Gas conduction across a wafer-susceptor gap as a function of pressure

Premises and conventions

I take two parallel faces a distance d apart. Face 1 is the susceptor at temperature T₁, face 2 is the underside of the wafer at T₂ < T₁, and z runs from face 1 (z = 0) to face 2 (z = d). The heat flux q is positive along +z. The conductance per unit area is h = q/(T₁ − T₂), and it counts gas conduction alone; radiation is outside this h.

My premises are these.

(a) The gas is ideal, of one species with molecular mass m, at rest, steady, and at uniform pressure p. It does not react or dissociate, and the faces neither absorb nor release gas on balance.
(b) T₁ − T₂ is small compared with a reference temperature T, so I keep first order in temperature differences. All gas properties are taken at T.
(c) The mean free path is short compared with d. In the gap the velocity distribution is f = f₀(1 + c_z B). Here f₀ is the equilibrium distribution at the local temperature, c_z is the velocity component along z, and B depends on speed and internal energy but not on the direction of motion. Following Maxwell, I extend this form right up to both faces.
(d) Each face has one accommodation coefficient a, with 0 < a ≤ 1, for translational and internal energy together. If E_i is the energy flux arriving at a face, E_r the flux leaving it, and E_w the flux that would leave if the same number of molecules came off in equilibrium with the face, then

E_i − E_r = a (E_i − E_w).

Step 1. What the equilibrium part brings to a face

The number of molecules striking unit area per unit time from a gas of number density n is

J = n √(m/(2πk_BT)) ∫₀^∞ c_z exp(−m c_z²/(2k_BT)) dc_z = n √(k_BT/(2πm)).

With p = n k_BT this becomes

J = p/√(2πm k_BT).

Next I need the mean energy of a striking molecule. The striking rate carries one more factor of speed than the density does, so speeds are weighted by c³ exp(−mc²/(2k_BT)). With u² = mc²/(2k_BT), the mean translational energy is

k_BT · ∫₀^∞ u⁵ exp(−u²) du / ∫₀^∞ u³ exp(−u²) du = 2k_BT.

The mean in the bulk is (3/2)k_BT. Internal energy does not depend on velocity in f₀, so it enters with its bulk mean. Let ε(T) be the total mean energy of a striking molecule and c_v the heat capacity per molecule at constant volume. Then

dε/dT = c_v + k_B/2.

With c_p = c_v + k_B and γ = c_p/c_v, I can also write

c_v + k_B/2 = (c_p + c_v)/2 = c_v(γ + 1)/2.

I abbreviate S = J(c_v + k_B/2). This is an energy flux per unit temperature difference.

Step 2. What the conduction part brings

The equilibrium part f₀ carries no net flux, so all of q comes from the term f₀c_zB. Its contribution to the energy flux contains c_z · c_z, which is even in c_z. Molecules moving toward +z and molecules moving toward −z therefore each supply q/2.

The same symmetry holds for the number flux. Its total is zero because the gas is at rest, so each half is zero as well. The conduction term thus leaves the striking rate J unchanged and alters the energy it brings by half the heat flux.

Step 3. The temperature jump at each face

Let T_g be the gas temperature extended to the face. At the wafer, heat flows into the face, so E_i − E_r = q. The arriving flux is E_i = Jε(T_g) + q/2, and E_w = Jε(T₂). To first order, premise (d) gives

q = a₂ [q/2 + S(T_g − T₂)].

Collecting q on the left,

T_g(d) − T₂ = q (2 − a₂)/(2a₂S).

At the susceptor, heat flows out of the face, so E_i − E_r = −q and E_i = Jε(T_g) − q/2. Then

−q = a₁ [−q/2 + S(T_g − T₁)],

T₁ − T_g(0) = q (2 − a₁)/(2a₁S).

J differs between the faces by a first-order amount. It multiplies a first-order temperature difference, so that variation drops out here.

I define the jump length g by writing each jump as q g/k, where k is the thermal conductivity of the gas:

g = k(2 − a)/(2aS) = ((2 − a)/a) · k/[J c_v(γ + 1)].

Step 4. The same length in terms of the mean free path

I define the mean free path λ through the viscosity μ:

μ = ½ρv̄λ, with ρ = mn and v̄ = √(8k_BT/(πm)).

Since J = nv̄/4, this means mJ = ρv̄/4 = μ/(2λ), or J = μ/(2mλ). Inserting it,

g = ((2 − a)/a) · (2/(γ + 1)) · mkλ/(μc_v).

The Prandtl number is Pr = μc_p/(mk), because c_p/m is the heat capacity per unit mass. Hence mk/(μc_v) = γ/Pr, and

g = ((2 − a)/a) · (2γ/(γ + 1)) · λ/Pr.

The prefactor belongs to the viscosity-based definition of λ given above.

Step 5. Adding the three temperature drops

The gas is steady and at rest, with no heat source, so q is the same at every z. With k constant to the order kept, the profile between the faces is linear and its drop is qd/k. The sum is

T₁ − T₂ = q g₁/k + q d/k + q g₂/k.

Therefore

h = k/(d + g₁ + g₂).

The jumps act as two extra thicknesses of gas.

Step 6. Where the pressure enters

I first need the pressure dependence of k and μ at fixed T. In the kinetic equation for a dilute gas with two-body collisions, the streaming term is proportional to n. The collision term, linear in the correction, is proportional to n²B. Their balance gives B ∝ 1/n. The heat flux is proportional to nB, so k does not depend on n. The same counting for the correction produced by a shear makes μ independent of n.

From the definition of λ,

λ = 2μ/(ρv̄) = (μ/p) √(πk_BT/(2m)).

So λ ∝ 1/p at fixed T. Pr and γ do not depend on p, and I take a₁ and a₂ as independent of p too. The products pg₁ and pg₂ are then constants, and so is

p_half = p(g₁ + g₂)/d.

Substituting g₁ + g₂ = d p_half/p into the conductance gives the result:

h = (k/d)/(1 + p_half/p).

At p = p_half the conductance is k/(2d), which explains the subscript. For fixed gas, temperature and faces, p_half is proportional to 1/d, so a narrower gap has a higher p_half.

Two consequences follow. The first is the sensitivity to pressure. Differentiating ln h,

d ln h/d ln p = p_half/(p + p_half).

The second comes from using g = k(2 − a)/(2aS) in p_half. Since (2 − a₁)/(2a₁) + (2 − a₂)/(2a₂) = 1/a₁ + 1/a₂ − 1,

p_half = [k √(2πmk_BT)/(d(c_v + k_B/2))] · (1/a₁ + 1/a₂ − 1).

The viscosity has cancelled. It enters λ and Pr separately, but not h.

Step 7. A check on the low-pressure end

For p → 0 the formula becomes h → kp/(d p_half), that is

h → S/(1/a₁ + 1/a₂ − 1).

I can compare this with a gas that has no collisions between the faces, which replaces premise (c). Let E₊ be the energy flux leaving face 1 and E₋ the flux leaving face 2. Each arrives unchanged at the other face, so premise (d) reads

E₊ = a₁E_w1 + (1 − a₁)E₋,
E₋ = a₂E_w2 + (1 − a₂)E₊.

Solving the pair and subtracting,

q = E₊ − E₋ = a₁a₂(E_w1 − E_w2)/(a₁ + a₂ − a₁a₂) = (E_w1 − E_w2)/(1/a₁ + 1/a₂ − 1).

With no net flow, both streams have the same J, so E_w1 − E_w2 = S(T₁ − T₂). The collisionless conductance equals the low-pressure limit of the formula, including its factor. At the other end, p → ∞ gives h → k/d, conduction without jumps.

Numerical illustration: H₂ under a SiC wafer

I take the wafer at T = 1850 K, hydrogen at p = 101325 Pa (atmospheric pressure), and m = 2.016 amu. The gap is set to d = 50 µm, and the gas is to carry q = 2 W/cm² to the wafer.

The remaining inputs are assumed parameters of a model gas and model faces: k = 0.8 W/(m K), μ = 3 × 10⁻⁵ Pa s, γ = 1.33, a₁ = 0.4 at the susceptor and a₂ = 0.3 at the SiC face. The results below are therefore those of the model.

For an ideal gas c_p = γk_B/(γ − 1), so Pr follows from the inputs and is not chosen separately:

Pr = μγk_B/[(γ − 1)mk] = 0.623.

The mean free path is λ = 1.02 µm, which gives λ/d = 0.0205. The jump lengths are

g₁ = 7.51 µm at the susceptor,
g₂ = 10.6 µm at the wafer.

The half-conductance pressure is

p_half = p(g₁ + g₂)/d = 3.68 × 10⁴ Pa,

so p_half/p = 0.363. Without jumps the gap would conduct k/d = 16000 W/(m² K). With them,

h = (k/d)/(1 + p_half/p) = 1.17 × 10⁴ W/(m² K),

which is 0.734 of the jump-free value.

The prescribed flux needs T₁ − T₂ = q/h = 1.70 K. Of this, 0.188 K falls at the susceptor face, 1.25 K across the gas and 0.266 K at the wafer face. The total is less than one hundredth of T, as the linearisation in premise (b) requires.

The sensitivity at this pressure is d ln h/d ln p = 0.266. In this model gap at atmospheric pressure, a small relative change in pressure produces, to first order, a relative change in the gas conductance 0.266 times as large.

Pressure p is varied in the plot of h, with T = 1850 K, d = 50 µm, a₁ = 0.4, a₂ = 0.3 and the gas parameters k, μ and γ held fixed. The conductance follows the collisionless line at low pressure and levels off towards k/d at high pressure; the two limits cross at p_half, where h is half of k/d. Towards the left edge λ is no longer short compared with d, so premise (c) fails there and the curve between the limits is an interpolation.

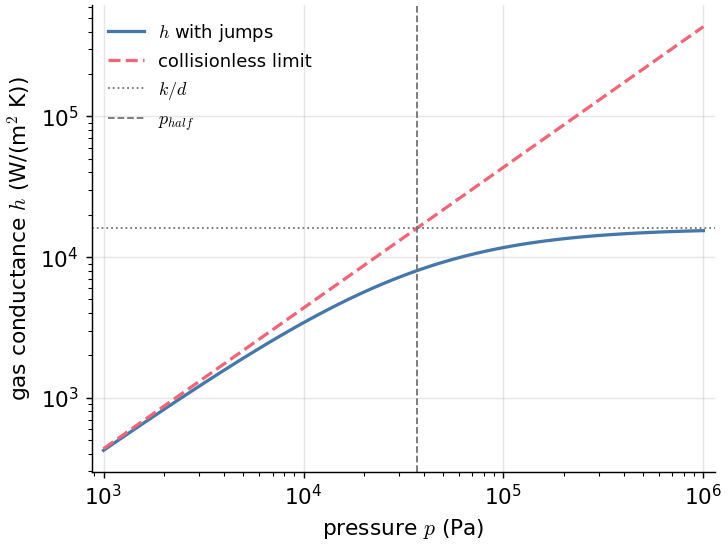

